Dear colleague,

Blackbody radiation at 4.2 K raises the rest energy of the electron in your Penning trap by $h$ times 0.474 Hz. I first give you a **wrong** calculation, which borrows the thermal mass of a massless electron and arrives at 9.37 GHz. Then I locate its fault and mend it.

### Premises

I use $\hbar=c=k_B=1$, the metric $(+,-,-,-)$ and the Heaviside–Lorentz charge $e>0$, with $e^2=4\pi\alpha$. The mass $m$ is the physical electron mass at $T=0$, so it contains the vacuum self-energy. The bath is in equilibrium at zero chemical potential, with occupation numbers $n_{B,F}(x)=1/[\exp(x/T)\mp1]$. I work to one loop.

The trap serves as a probe of the free dispersion relation: its fields and walls are left out of the loop. This presumes electrode spacings much larger than $\hbar c/k_BT$, here 0.545 mm, and trap frequencies far below $k_BT/h$. In an assumed magnetic field $B$ of 0.1 T, the cyclotron frequency $\nu_c=eB/(2\pi m)$ is 2.80 GHz, and $h\nu_c/k_BT$ is 0.032.

The real-time propagators, in Feynman gauge, are

$$D_{\mu\nu}(k)=-g_{\mu\nu}\left[\frac{i}{k^2+i0}+2\pi n_B(|k^0|)\,\delta(k^2)\right],$$

$$S(q)=(\gamma\cdot q+m)\left[\frac{i}{q^2-m^2+i0}-2\pi n_F(|q^0|)\,\delta(q^2-m^2)\right].$$

Insert them in

$$-i\Sigma(p)=(-ie)^2\int\frac{d^4k}{(2\pi)^4}\,\gamma^\mu S(p+k)\gamma^\nu D_{\mu\nu}(k)$$

and use $\gamma^\mu(\gamma\cdot q+m)\gamma_\mu=4m-2\gamma\cdot q$. The dispersive thermal part consists of two principal-value integrals, one from the photons of the bath and one from its electrons and positrons:

$$\Sigma_B=e^2\int\frac{d^4k}{(2\pi)^3}\,n_B\,\delta(k^2)\,\frac{2\gamma\cdot(p+k)-4m}{(p+k)^2-m^2},\tag{1}$$

$$\Sigma_F=e^2\int\frac{d^4q}{(2\pi)^3}\,n_F\,\delta(q^2-m^2)\,\frac{4m-2\gamma\cdot q}{(q-p)^2}.\tag{2}$$

The electron's energy follows from $\det(\gamma\cdot p-m-\Sigma_B-\Sigma_F)=0$. Below, $\kappa$ is the magnitude of the spatial loop momentum, and I need

$$\int_0^\infty\kappa\,n_B(\kappa)\,d\kappa=\frac{\pi^2T^2}{6},\qquad\int_0^\infty\kappa\,n_F(\kappa)\,d\kappa=\frac{\pi^2T^2}{12}.$$

### The wrong attempt

Set $m=0$ and $p=(\omega,\mathbf 0)$, with $\omega\ll T$. Each delta function has two roots, at energies $\pm\kappa$, with weight $1/(2\kappa)$. The spatial gamma matrices drop out in the angular average. For $\kappa\gg\omega$, the fraction in either integral, summed over the two roots, tends to $2\gamma^0/\omega$. Hence

$$\Sigma_B+\Sigma_F=\frac{\gamma^0}{\omega}\,\frac{e^2}{2\pi^2}\int_0^\infty\kappa\,(n_B+n_F)\,d\kappa=\frac{\gamma^0}{\omega}\left(\frac{e^2T^2}{12}+\frac{e^2T^2}{24}\right).\tag{3}$$

The pole condition is $\omega=e^2T^2/(8\omega)$, with the positive root

$$\omega=m_f\equiv\frac{eT}{\sqrt8}.\tag{4}$$

Now argue that the bath gives an electron the mass $m_f$, and add this to the mass it already has:

$$\delta m_{\rm wrong}=\frac{eT}{\sqrt8}=\sqrt{\frac{\pi\alpha}{2}}\;T.\qquad\textbf{(wrong)}\tag{5}$$

At 4.2 K this is a fractional mass increase of 7.58 × 10⁻¹¹. Since $\nu_c\propto1/m$, it would lower your cyclotron frequency by 0.212 Hz, with a drift linear in temperature.

### The symptom

Equation (5) does not contain $m$. An infinitely heavy charge is not set in motion by the radiation and takes no energy from it, yet (5) awards it the same shift as an electron. A correct result must vanish as $m\to\infty$ at fixed $T$.

A classical estimate makes the objection quantitative. An electric field $\mathcal E$ of angular frequency $\Omega$ shakes a slow free electron, giving it the mean kinetic energy $e^2\langle\mathcal E^2\rangle/(2m\Omega^2)$. This ponderomotive energy is the mean of the term $e^2\mathbf A^2/(2m)$ in the Hamiltonian, with $\mathbf A$ the vector potential. Planck's law gives $d\langle\mathcal E^2\rangle=\Omega^3n_B\,d\Omega/\pi^2$, so

$$U=\frac{e^2}{2\pi^2m}\int_0^\infty\Omega\,n_B(\Omega)\,d\Omega=\frac{e^2T^2}{12m}.\tag{6}$$

This energy vanishes for a heavy charge and is quadratic in both $e$ and $T$. In your trap $U/h$ is 0.474 Hz, against the 9.37 GHz of (5).

### The faulty line

Equations (3) and (4) hold for a massless fermion with $e\ll1$. The faulty line is (5), which carries them over to an electron whose $m/T$ is 1.41 × 10⁹. That breaks two premises.

First, the self-energy must be evaluated at the energy of the particle. For $m=0$ that energy is the shift itself, so the pole condition is quadratic, and its root is of first order in $e$. Your electron has $\omega\simeq m\gg T$, and the self-energy is a perturbation of order $e^2$ on that energy.

Second, the term $e^2T^2/24$ in (3) describes a bath filled with massless electrons and positrons. With the mass restored, their occupation numbers are below $\exp(-m/T)$.

### The mended derivation

Keep $m$ and evaluate (1) and (2) at $p^2=m^2$. With spinors normalised to $\bar uu=2m$, so that $\bar u\gamma^\mu u=2p^\mu$, the pole moves at order $e^2$ by $\delta(m^2)=\bar u\Sigma u$.

In (1) the denominator becomes $2p\cdot k$, and the numerator between spinors becomes $4p\cdot k-4m^2$. Therefore

$$\delta(m^2)_B=e^2\int\frac{d^4k}{(2\pi)^3}\,n_B\,\delta(k^2)\left(2-\frac{2m^2}{p\cdot k}\right).$$

The second term is odd under $k\to-k$ and cancels when the two roots are paired. The first gives

$$\delta(m^2)_B=\frac{e^2}{\pi^2}\int_0^\infty\kappa\,n_B\,d\kappa=\frac{e^2T^2}{6},\tag{7}$$

independent of the electron's momentum.

For (2), take the electron at rest and add the roots $q^0=\pm\epsilon$, where $\epsilon=\sqrt{\kappa^2+m^2}$:

$$\delta(m^2)_F=\frac{e^2}{\pi^2}\int_0^\infty\frac{\kappa^2-m^2}{\epsilon}\,n_F(\epsilon)\,d\kappa.$$

Since $|\kappa^2-m^2|/\epsilon\le m+\kappa$, $n_F<\exp(-\epsilon/T)$ and $\epsilon\ge(m+\kappa)/\sqrt2$,

$$\left|\frac{\delta(m^2)_F}{\delta(m^2)_B}\right|<\frac{6}{\pi^2}\left(\frac{\sqrt2\,m}{T}+2\right)\exp\left(-\frac{m}{\sqrt2\,T}\right).$$

At 4.2 K the decimal logarithm of this bound is −4.34 × 10⁸, so I drop $\Sigma_F$. The dispersion relation is then $E^2=\mathbf p^2+m^2+e^2T^2/6$. Expanding the rest energy for $T\ll m$ gives

$$\boxed{\;\delta m=\frac{e^2T^2}{12m}=\frac{\pi\alpha T^2}{3m}\;}\tag{8}$$

or, with the constants restored, $\delta m\,c^2=\pi\alpha(k_BT)^2/(3mc^2)$. This equals the ponderomotive energy (6), and the symptom is gone.

The same shift follows for a weakly bound electron. An atomic level $a$ moves by $-\tfrac12\int\chi_a\,d\langle\mathcal E^2\rangle$, where

$$\chi_a(\Omega)=\frac{2e^2}{3}\sum_b\frac{\omega_{ba}|\mathbf r_{ba}|^2}{\omega_{ba}^2-\Omega^2}$$

is its direction-averaged dipole polarisability, with transition frequencies $\omega_{ba}$ and position matrix elements $\mathbf r_{ba}$. Take a Rydberg level so high that the transitions filling the Thomas–Reiche–Kuhn sum rule, $\sum_b\omega_{ba}|\mathbf r_{ba}|^2=3/(2m)$, have $|\omega_{ba}|\ll T$. Then $\chi_a\to-e^2/(m\Omega^2)$, and the level moves by $U$. At 300 K this common shift of free electron and Rydberg level is $h$ times 2.42 kHz.

### The size of the error in your trap

An electron with velocity $v=dE/d|\mathbf p|$ circles at the angular frequency $eBv/|\mathbf p|=eB/E$. For a slow electron this is $eB/(m+\delta m)$, so $\delta\nu_c=-\nu_c\,\delta m/m$. At 4.2 K and the assumed field, the two calculations give:

| Quantity | Wrong, from (5) | Mended, from (8) |
|---|---|---|
| $\delta m\,c^2/h$ in Hz | 9.37 × 10⁹ | 0.474 |
| $\delta m/m$ | 7.58 × 10⁻¹¹ | 3.83 × 10⁻²¹ |
| $\delta\nu_c$ in Hz | −0.212 | −1.07 × 10⁻¹¹ |

The first row is an offset of the rest energy, which cancels in a transition frequency. The last row is the displacement of the cyclotron line. Every entry of the wrong column is too large in magnitude by

$$\frac{\delta m_{\rm wrong}}{\delta m}=\frac32\,\frac{m}{m_f}=\frac{3}{\sqrt{2\pi\alpha}}\,\frac mT,$$

which is 1.98 × 10¹⁰ here. The two factors are the two broken premises. The factor $m/m_f$, equal to 1.32 × 10¹⁰, comes from evaluating the self-energy at $\omega=m_f$ instead of $\omega=m$. The factor $3/2$ comes from counting thermal electrons and positrons along with the photons. The ratio grows as $1/T$, so cooling the trap makes the relative error of (5) larger.

The plot below shows the shift $\delta m\,c^2/h$ of a free electron against temperature, from (5) and from (8), on logarithmic axes with 4.2 K and 300 K marked. The wrong shift rises as $T$ and the mended one as $T^2$, so the gap narrows on warming. Even at 300 K, however, (5) is too large by a factor of 2.77 × 10⁸.

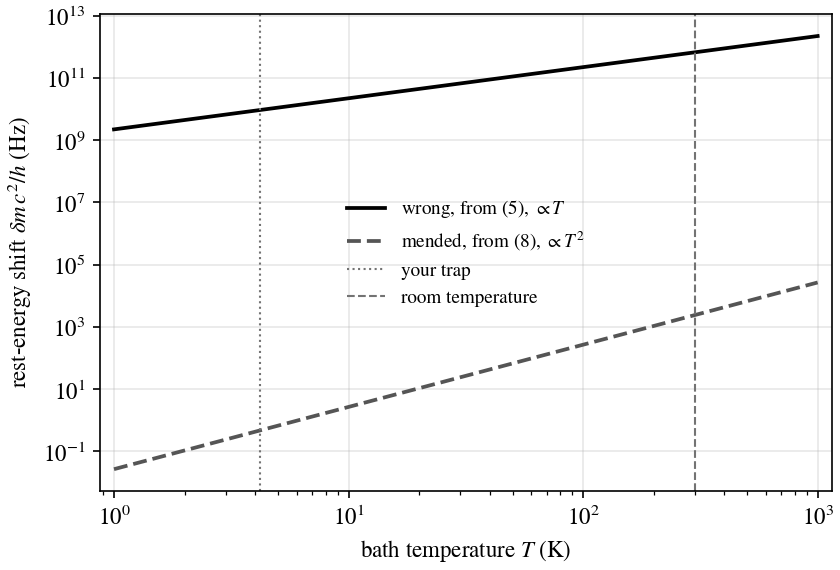

Yours,

your colleague in theory